## Rashba bands: scales, limits and crossovers

Take independent electrons in a plane, with mass $m^*>0$, Rashba coefficient $\alpha>0$ and Pauli matrices $\boldsymbol\sigma$:

$$H=\frac{\hbar^2k^2}{2m^*}+\alpha(\sigma_xk_y-\sigma_yk_x),\qquad \mathbf k=k(\cos\varphi,\sin\varphi).$$

The spin term squares to $\alpha^2k^2$, so

$$E_\pm=\frac{\hbar^2k^2}{2m^*}\pm\alpha k,\qquad \langle\boldsymbol\sigma\rangle_\pm=\pm(\sin\varphi,-\cos\varphi,0).$$

The branches cross at $k=0$, $E=0$.

### Scales

The coefficients $\hbar^2/m^*$ (energy × length²) and $\alpha$ (energy × length) form no dimensionless group. They set the scales

$$k_0=\frac{m^*\alpha}{\hbar^2},\quad E_R=\frac{\alpha k_0}{2},\quad n_0=\frac{k_0^2}{\pi},\quad D_0=\frac{n_0}{2E_R}=\frac{m^*}{\pi\hbar^2}.$$

With $q=k/k_0$ and $\epsilon=E/E_R$, the spectrum is parameter-free: $\epsilon=(q\pm1)^2-1$. Its minimum, $\epsilon=-1$, is the ring $q=1$.

### Energy

Writing $r=\sqrt{1+\epsilon}$, the constant-energy circles are $q_{\rm out}=1+r$ and $q_{\rm in}=|r-1|$. Above the crossing they have opposite spins and constant separation $2k_0$. Below it both belong to $E_-$, with parallel spins at given $\varphi$ and separation $2k_0r$.

Each circle contributes $(k/2\pi)|dk/dE|=D_0q/2r$ to the density of states per area, giving

$$D=\begin{cases}D_0,&E>0,\\ D_0\sqrt{E_R/(E+E_R)},&-E_R<E<0.\end{cases}$$

With these weights, the mean $P$ of $\boldsymbol\sigma\cdot(-\sin\varphi,\cos\varphi,0)$ is $1$ below the crossing and $1/r$ above it. Three regimes follow.

- **Band bottom, $r\ll1$.** The circles merge at finite radius while the slope $|d\epsilon/dq|=2r$ vanishes, so $D=D_0/r$ diverges.
- **Crossing, $|\epsilon|\ll1$.** The inner circle follows a cone, $q_{\rm in}\simeq\tfrac12|\epsilon|(1-\epsilon/4)$. From below, $D/D_0\simeq1-\epsilon/2$, so $D$ has a kink.
- **High energy, $\epsilon\gg1$.** Here $q_{\rm out,in}\simeq\sqrt\epsilon\pm1+1/(2\sqrt\epsilon)$ and $P\simeq\epsilon^{-1/2}(1-1/2\epsilon)$, the last term meaning $1/(2\epsilon)$.

A kink at the crossing marks both $D/D_0$ and $P$, plotted here against $\epsilon$ in a form that holds for any $m^*$ and $\alpha$. Below the crossing $P$ stays at $1$, while $D/D_0=1/r$ diverges toward the band bottom. Above it the two exchange roles: $D/D_0$ stays at $1$, while $P=1/r$ falls because the two circles carry opposite spins with increasingly similar weights.

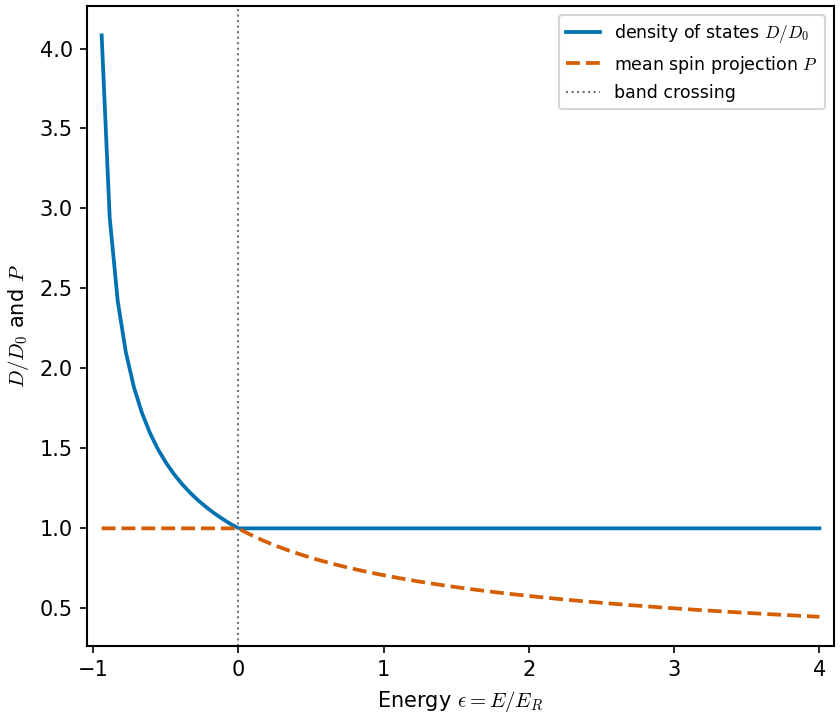

### Density and coupling

At zero temperature, integrating $D$ up to the chemical potential $\mu$ gives the density: $n/n_0=r$ below the crossing and $1+\epsilon/2$ above it, with $\epsilon=\mu/E_R$. Inverting,

$$\mu=\begin{cases}\dfrac{n}{D_0}-\dfrac{m^*\alpha^2}{\hbar^2},&n>n_0,\\[2ex] -E_R+\dfrac{\pi^2\hbar^6n^2}{2m^{*3}\alpha^2},&n<n_0.\end{cases}$$

In each line the second term is the complete correction to the limit $n\gg n_0$ or $n\ll n_0$, respectively. Since $n/n_0\propto n/(m^*\alpha)^2$, low density, large mass and strong coupling select the same regime. At fixed $n$ the crossover lies at $\alpha_c=\hbar^2\sqrt{\pi n}/m^*$.

### Temperature

Assume Boltzmann statistics, $-E_R-\mu\gg k_BT$, and put $t=E_R/k_BT$. Integrating $De^{(\mu-E)/k_BT}$ gives

$$n=D_0k_BT\,e^{\mu/k_BT}[1+g(t)],\qquad g=\sqrt{\pi t}\,e^t\operatorname{erf}\sqrt t,$$

where $g$ is the ratio of carriers below the crossing to those above. Expanding the error function,

$$1+g\simeq\begin{cases}1+2t+\tfrac43t^2,&t\ll1,\\ \sqrt{\pi t}\,e^t+1/(2t),&t\gg1.\end{cases}$$

The populations are equal at $t_c=0.384$, which defines $T_c=E_R/(k_Bt_c)$.

### Numbers

Compare a model heavy-element surface alloy with a model semiconductor channel. Masses and couplings are assumed, so the results belong to the models. The rows for $\mu$ and $\alpha_c$ use $n=10^{12}$ cm⁻² at zero temperature; $T_c$ refers to the Boltzmann limit.

| Quantity | Surface alloy | Channel |
|---|---|---|
| $m^*/m_e$ (assumed) | 0.15 | 0.05 |
| $\alpha$ (eV Å, assumed) | 1.5 | 0.1 |
| $k_0$ (nm⁻¹) | 0.295 | 0.00656 |
| $E_R$ (meV) | 22.1 | 0.0328 |
| $n_0$ (cm⁻²) | 2.78 × 10¹² | 1.37 × 10⁹ |
| $\mu$ (meV) | −19.3 | 47.8 |
| $\alpha_c$ (eV Å) | 0.900 | 2.70 |
| $T_c$ (K) | 668 | 0.990 |

The alloy has $\alpha>\alpha_c$: its Fermi level lies below the crossing, with $P=1$ and $D=2.78\,D_0$. The channel has $\alpha\ll\alpha_c$, with $D=D_0$ and $P=0.0262$.